# Chiral soliton lattice in a transverse field: notes in the margin

**Note 1. The energy being minimised.** The magnet is unbounded, its chiral axis is $z$, and its magnetisation $M_s\mathbf m(z)$ has fixed length and varies along $z$ alone. The internal magnetic field $H\ge 0$ is uniform and points along $x$, normal to the axis. The energy per volume is

$$w=A\,|\mathbf m'|^2-D\,\hat{\mathbf z}\cdot(\mathbf m\times\mathbf m')-b\,m_x+\kappa\,m_z^2,\qquad b=\mu_0M_sH .$$

A prime means $d/dz$. The exchange stiffness $A$ and the Dzyaloshinskii–Moriya constant $D$ are positive, and $\kappa\ge 0$ favours the plane normal to the axis. With these conventions $A$ is an energy per length and $D$ an energy per area. A positive $D$ favours an angle that increases with $z$.

**Note 2. "The moments lie in the plane normal to the axis."** Write $\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. Then

$$w=A(\theta'^2+\sin^2\theta\,\varphi'^2)-D\sin^2\theta\,\varphi'-b\sin\theta\cos\varphi+\kappa\cos^2\theta .$$

At $\theta=\pi/2$ the derivative $\partial w/\partial\theta$ vanishes, because each of its terms carries a factor $\cos\theta$. The derivative $\partial w/\partial\theta'$ is proportional to $\theta'$ and vanishes too. The Euler–Lagrange equation for $\theta$ is therefore satisfied by $\theta=\pi/2$, whatever $\varphi(z)$ is. This shows that the plane is consistent with equilibrium; it does not compare planar with non-planar energies. From here on planarity is a premise, and the energy is

$$w=A\varphi'^2-D\varphi'-b\cos\varphi .$$

**Note 3. "Without a field the period is $L(0)=4\pi A/D$."** For $b=0$, completing the square gives

$$w=A\left(\varphi'-\frac{D}{2A}\right)^2-\frac{D^2}{4A}.$$

The minimum is the uniform helix

$$\varphi'=\frac{D}{2A}.$$

One turn of $2\pi$ takes the length $L(0)=4\pi A/D$.

**Note 4. "The angle obeys the sine-Gordon equation."** The Euler–Lagrange equation is

$$\frac{d}{dz}\left(A\varphi'-\frac{D}{2}\right)=\frac{b}{2}\sin\varphi,\qquad\text{so}\qquad \varphi''=\frac{b}{2A}\sin\varphi .$$

The constant $D$ drops out, since $D\varphi'$ is a total derivative. Multiplying by $\varphi'$ and integrating gives

$$A\varphi'^2=C-b\cos\varphi ,$$

with a constant $C$. For $C>b$ the right side is positive at every angle, so $\varphi$ turns without stopping. Each such $C$ gives a periodic texture with its own period. The differential equation thus leaves the period open, and the energy has to select it. That selection is where $D$ returns.

**Note 5. "The period follows by minimising the energy."** Here is a proof that compares the lattice with every planar texture that is periodic in $\mathbf m$, not just with other solutions of the sine-Gordon equation. Let the texture be continuous and piecewise smooth, with period $\ell$, and let $\varphi$ advance by $2\pi n$ over $\ell$, where $n$ is an integer of either sign or zero. For any $C\ge b$ define

$$p(\varphi)=\sqrt{A\,(C-b\cos\varphi)},\qquad S(C)=2\int_0^{2\pi}p(\varphi)\,d\varphi .$$

Completing a square gives the identity

$$w+C=\left(\sqrt A\,|\varphi'|-\frac{p}{\sqrt A}\right)^2+2p\,|\varphi'|-D\varphi' .$$

Drop the square and integrate over $\ell$. Since $p\ge0$,

$$\int_0^\ell 2p\,|\varphi'|\,dz\ \ge\ \left|\int_0^\ell 2p\,\varphi'\,dz\right|=|n|\,S(C).$$

The mean energy density $\bar w$ therefore satisfies

$$\bar w+C\ \ge\ \frac{|n|\,S(C)-2\pi D\,n}{\ell}.$$

The function $S$ is continuous, increases strictly with $C$, and grows without bound because $p\ge\sqrt{A(C-b)}$. Two cases follow.

*Case $S(b)<2\pi D$.* Exactly one $C>b$ satisfies

$$S(C)=2\pi D .$$

With this $C$ the right side of the bound is $2\pi D(|n|-n)/\ell\ge 0$, so $\bar w\ge -C$. Equality requires three things: $|\varphi'|=p/A$ everywhere, no change of sign of $\varphi'$, and $n\ge 0$. As $p>0$, they combine to $\varphi'=p/A>0$. This is the first integral of Note 4. The minimiser is thus a sine-Gordon solution, unique up to a shift along $z$.

*Case $S(b)\ge 2\pi D$.* Put $C=b$. The right side is at least $|n|\,(S(b)-2\pi D)/\ell\ge0$, so $\bar w\ge -b$. The uniform state $\varphi=0$ attains this value.

**Note 6. "In terms of elliptic integrals."** The convention is that of the modulus $k$:

$$K(k)=\int_0^{\pi/2}\frac{d\psi}{\sqrt{1-k^2\sin^2\psi}},\qquad E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\psi}\;d\psi .$$

Take $b>0$ and measure the angle from the direction opposite to the field, $\varphi=\pi+2\psi$. Then $\cos\varphi=-1+2\sin^2\psi$, and

$$C-b\cos\varphi=C+b\,(1-2\sin^2\psi)=\frac{2b}{k^2}\left(1-k^2\sin^2\psi\right),\qquad k^2=\frac{2b}{C+b}.$$

The range $C>b$ corresponds to $0<k<1$. Define the length

$$\delta=\sqrt{\frac{2A}{b}} .$$

The first integral becomes

$$\varphi'=\frac{2}{k\delta}\sqrt{1-k^2\sin^2\psi},\qquad \psi'=\frac{1}{k\delta}\sqrt{1-k^2\sin^2\psi}.$$

The second form is the defining equation of the Jacobi amplitude, so $\varphi=\pi+2\,\mathrm{am}(z/(k\delta),k)$ when $\varphi(0)=\pi$.

One turn of $\varphi$ by $2\pi$ is an advance of $\psi$ by $\pi$, from $-\pi/2$ to $\pi/2$. The integrands are even in $\psi$, which gives twice the complete integrals:

$$L=\int\frac{d\varphi}{\varphi'}=k\delta\int_{-\pi/2}^{\pi/2}\frac{d\psi}{\sqrt{1-k^2\sin^2\psi}}=2k\delta\,K(k),$$

$$S=2\int A\varphi'\,d\varphi=\frac{8A}{k\delta}\int_{-\pi/2}^{\pi/2}\sqrt{1-k^2\sin^2\psi}\;d\psi=\frac{16A}{k\delta}\,E(k).$$

**Note 7. "Hence $\sqrt{H/H_c}=k/E(k)$."** Insert $S$ into the selection rule of Note 5:

$$\frac{k}{E(k)}=\frac{8A}{\pi D\,\delta}=\frac{8A}{\pi D}\sqrt{\frac{b}{2A}}=\frac{4\sqrt{2A\,b}}{\pi D} .$$

To see that this fixes one $k$, differentiate $E$ under the integral sign:

$$\frac{dE}{dk}=\int_0^{\pi/2}\frac{-k\sin^2\psi}{\sqrt{1-k^2\sin^2\psi}}\,d\psi=\frac{E-K}{k},$$

where $-k^2\sin^2\psi=(1-k^2\sin^2\psi)-1$ was used. Consequently

$$\frac{d}{dk}\frac{k}{E}=\frac{E-k\,dE/dk}{E^2}=\frac{K}{E^2}>0 .$$

So $k/E$ rises strictly from 0 at $k=0$ to 1 at $k=1$, where $E(1)=\int_0^{\pi/2}\cos\psi\,d\psi=1$. A solution with $0<k<1$ exists precisely when $0<b<b_c$, with

$$b_c=\mu_0M_sH_c=\frac{1}{2A}\left(\frac{\pi D}{4}\right)^2 .$$

Defining a field $H_D$ by

$$\mu_0H_D=\frac{D^2}{2AM_s}$$

turns this into

$$H_c=\frac{\pi^2}{16}\,H_D,\qquad \sqrt{\frac{H}{H_c}}=\frac{k}{E(k)} .$$

**Note 8. "The period is $L(H)/L(0)=4KE/\pi^2$."** With $L(0)$ from Note 3 and $k/E(k)=\sqrt{H/H_c}$, the selection rule also reads

$$k\delta=\frac{8A}{\pi D}\,E(k),\qquad\text{or}\qquad \delta=\frac{2L(0)}{\pi^2\sqrt{H/H_c}} .$$

Substituting the first form in $L=2k\delta K$ eliminates the field:

$$L(H)=\frac{16A}{\pi D}\,K(k)E(k).$$

Division by $L(0)=4\pi A/D$ gives the result

$$\boxed{\;\frac{L(H)}{L(0)}=\frac{4}{\pi^2}\,K(k)\,E(k)\;}$$

At $k\to0$ both integrals tend to $\pi/2$ and the ratio tends to 1, in agreement with Note 3.

**Note 9. "A weak field changes the period in second order."** Expand the two integrands in $k^2\sin^2\psi$ and use the means $1/2$ of $\sin^2\psi$ and $3/8$ of $\sin^4\psi$:

$$K=\frac{\pi}{2}\left(1+s+\frac94s^2+\dots\right),\qquad E=\frac{\pi}{2}\left(1-s-\frac34s^2-\dots\right),\qquad s=\frac{k^2}{4}.$$

In the product the terms in $s$ cancel. The coefficient of $s^2$ is $\frac94-\frac34-1=\frac12$. To lowest order $k=(\pi/2)\sqrt{H/H_c}$, hence $s=(\pi/4)^2H/H_c$, so

$$\frac{L(H)}{L(0)}=1+\frac12\left(\frac{\pi}{4}\right)^4\left(\frac{H}{H_c}\right)^2+\dots$$

**Note 10. "At $H_c$ the energy of a single soliton vanishes."** A single soliton is one turn by $2\pi$ in an otherwise uniform state, with $\varphi\to0$ at $z\to-\infty$ and $\varphi\to2\pi$ at $z\to+\infty$. Far away $\varphi'=0$ and $\cos\varphi=1$, hence $C=b$ in the first integral. Since $1-\cos\varphi=2\sin^2(\varphi/2)$,

$$\varphi'=\frac{2}{\delta}\sin\frac{\varphi}{2},\qquad \varphi=4\arctan e^{z/\delta}$$

for a soliton centred at $z=0$. Its energy per area, counted from the uniform state with $w=-b$, follows from the identity of Note 5 with the square equal to zero:

$$\varepsilon=\int_{-\infty}^{\infty}(w+b)\,dz=S(b)-2\pi D .$$

The remaining integral is elementary:

$$S(b)=2\sqrt{2Ab}\int_0^{2\pi}\sin\frac{\varphi}{2}\,d\varphi=8\sqrt{2Ab}.$$

Therefore

$$\varepsilon=8\sqrt{2A\mu_0M_sH}-2\pi D=2\pi D\left(\sqrt{\frac{H}{H_c}}-1\right).$$

The last form uses the value of $b_c$ from Note 7. The energy is negative below $H_c$, zero at $H_c$ and positive above. The two cases of Note 5 are thus the two signs of $\varepsilon$.

**Note 11. "Solitons repel, so their density stays finite."** If one soliton lowers the energy, something must limit their number. Take a sine-Gordon lattice with arbitrary $C>b$, not yet the selected one. Its energy per period and area, counted from the uniform state, is

$$\int_0^L(w+b)\,dz=S(C)-2\pi D-(C-b)L(C).$$

Differentiating $S$ under the integral gives

$$\frac{dS}{dC}=\int_0^{2\pi}\sqrt{\frac{A}{C-b\cos\varphi}}\;d\varphi=L(C).$$

The derivative of the energy per period is therefore $-(C-b)\,dL/dC$. It is positive, because $L(C)$ decreases with $C$. A larger $C$ means a shorter period, so the energy per soliton rises as the solitons move closer: they repel. The selected period balances this cost against the gain $-\varepsilon$ of each added soliton.

**Note 12. "The period diverges logarithmically."** Let $k_1=\sqrt{1-k^2}$ and $\Lambda=\ln(4/k_1)$, and let $k\to1$. Three steps lead to the law.

*The integral $K$.* Put $t=\cot\psi$. Then

$$K=\int_0^\infty\frac{dt}{\sqrt{1+t^2}\,\sqrt{t^2+k_1^2}} .$$

The substitution $t\to k_1/t$ leaves the integrand with its differential unchanged and exchanges the ranges below and above $\sqrt{k_1}$. So $K$ is twice the integral from 0 to $\sqrt{k_1}$. On that range $1/\sqrt{1+t^2}$ lies between $1/\sqrt{1+k_1}$ and 1, which yields

$$\frac{2\,\mathrm{arsinh}(1/\sqrt{k_1})}{\sqrt{1+k_1}}\le K\le 2\,\mathrm{arsinh}(1/\sqrt{k_1}).$$

Both bounds differ from $2\ln(2/\sqrt{k_1})=\Lambda$ by terms that tend to zero. Hence $K=\Lambda+o(1)$, where $o(1)$ denotes a term that vanishes in the limit.

*The integral $E$.* Its integrand is $\sqrt{\cos^2\psi+k_1^2\sin^2\psi}$, which lies between $\cos\psi$ and $\cos\psi+k_1\sin\psi$. Hence $1\le E\le1+k_1$. It follows that $KE=\Lambda+o(1)$ and $K/E^2=\Lambda+o(1)$, since $k_1\Lambda\to0$.

*The field.* Integrate the derivative found in Note 7 from $k$ to 1:

$$1-\sqrt{\frac{H}{H_c}}=\int_k^1\frac{K(q)}{E(q)^2}\,dq=\int_k^1\left[\ln4-\tfrac12\ln(1-q)-\tfrac12\ln(1+q)+o(1)\right]dq .$$

With $\int_k^1\ln(1-q)\,dq=(1-k)[\ln(1-k)-1]$ this equals $(1-k)[\Lambda+\tfrac12+o(1)]$. Multiply by $1+\sqrt{H/H_c}$ and use $1-k=k_1^2/(1+k)$:

$$1-\frac{H}{H_c}=k_1^2\left[\Lambda+\tfrac12+o(1)\right].$$

Here the factor $(1+\sqrt{H/H_c})/(1+k)$ has been replaced by its limit 1, because its deviation from 1 vanishes even when multiplied by $\Lambda$ and is absorbed in $o(1)$. Taking the logarithm gives $\ln[1/(1-H/H_c)]=2\ln(1/k_1)-\ln[\Lambda+\tfrac12+o(1)]$, whose ratio to $2\Lambda$ tends to 1. Since $L/L(0)=(4/\pi^2)[\Lambda+o(1)]$,

$$\frac{L(H)}{L(0)}\ \sim\ \frac{2}{\pi^2}\,\ln\frac{1}{1-H/H_c}\qquad(H\to H_c\ \text{from below}),$$

where $\sim$ means that the ratio of the two sides tends to 1.

How well do the weak-field expansion of Note 9 and this logarithmic law describe the period between zero field and $H_c$? The plot shows $L(H)/L(0)$, which depends on $H/H_c$ alone, against $1/(1-H/H_c)$ on a logarithmic scale, so that the field approaches $H_c$ towards the right. The expansion follows the full result only in weak fields and then levels off, while the leading logarithm rises with a similar slope near $H_c$ but remains clearly below the full result over the whole range shown.

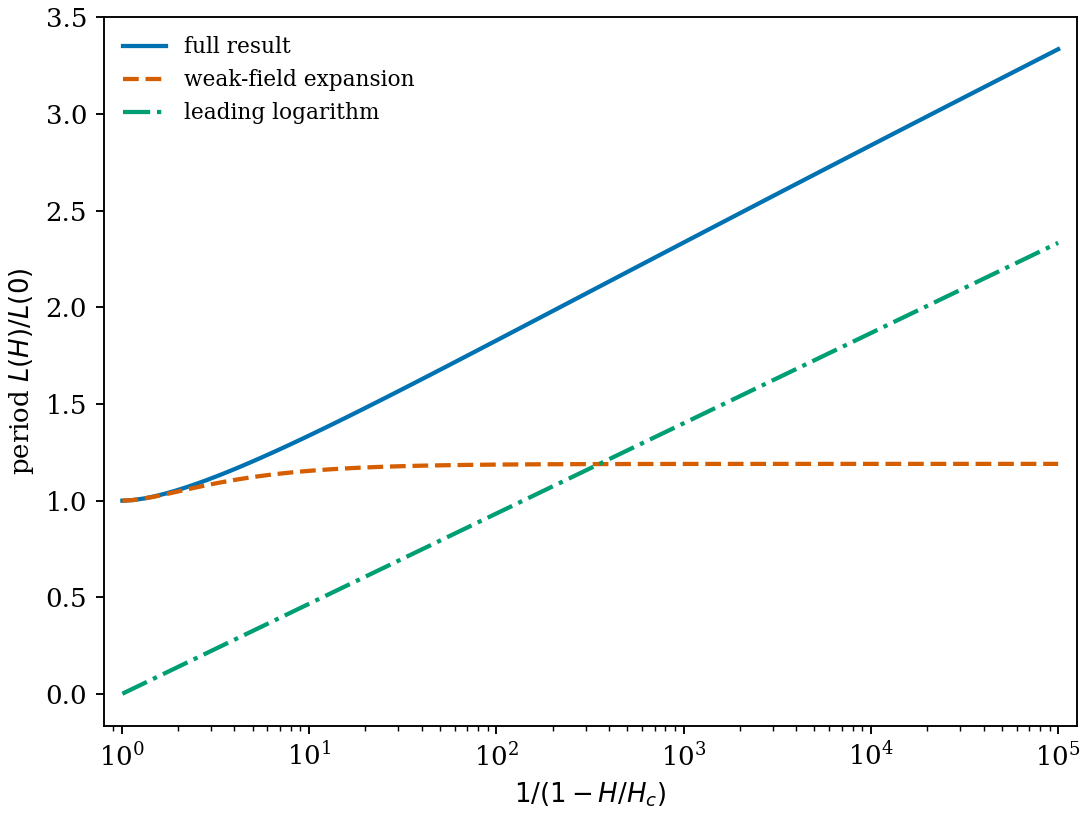

**Note 13. A numerical illustration.** Take a model helimagnet in the setting of CrNb$_3$S$_6$, obeying the premises of Note 1 and Note 2, with the zero-field period given as 48 nm. Let the field be 0.9 of $H_c$. The material constants enter through the ratio $A/D=L(0)/(4\pi)$, which is 3.82 nm.

1. The equation $k/E(k)=\sqrt{H/H_c}$ has the root $k=$ 0.9854.
2. At this modulus $K=$ 3.174 and $E=$ 1.039.
3. The period ratio $4KE/\pi^2$ is 1.336, so the period is $L(H)=$ 64.1 nm. The field has lengthened it by 33.6 percent.
4. The length $\delta$, from the second form of the selection rule in Note 8, is 10.3 nm, and $2k\delta K$ returns the same period.
5. The energy of an isolated soliton, in units of $2\pi D$, is $\sqrt{H/H_c}-1=$ −0.0513. Its negative sign places the model on the lattice side of the transition.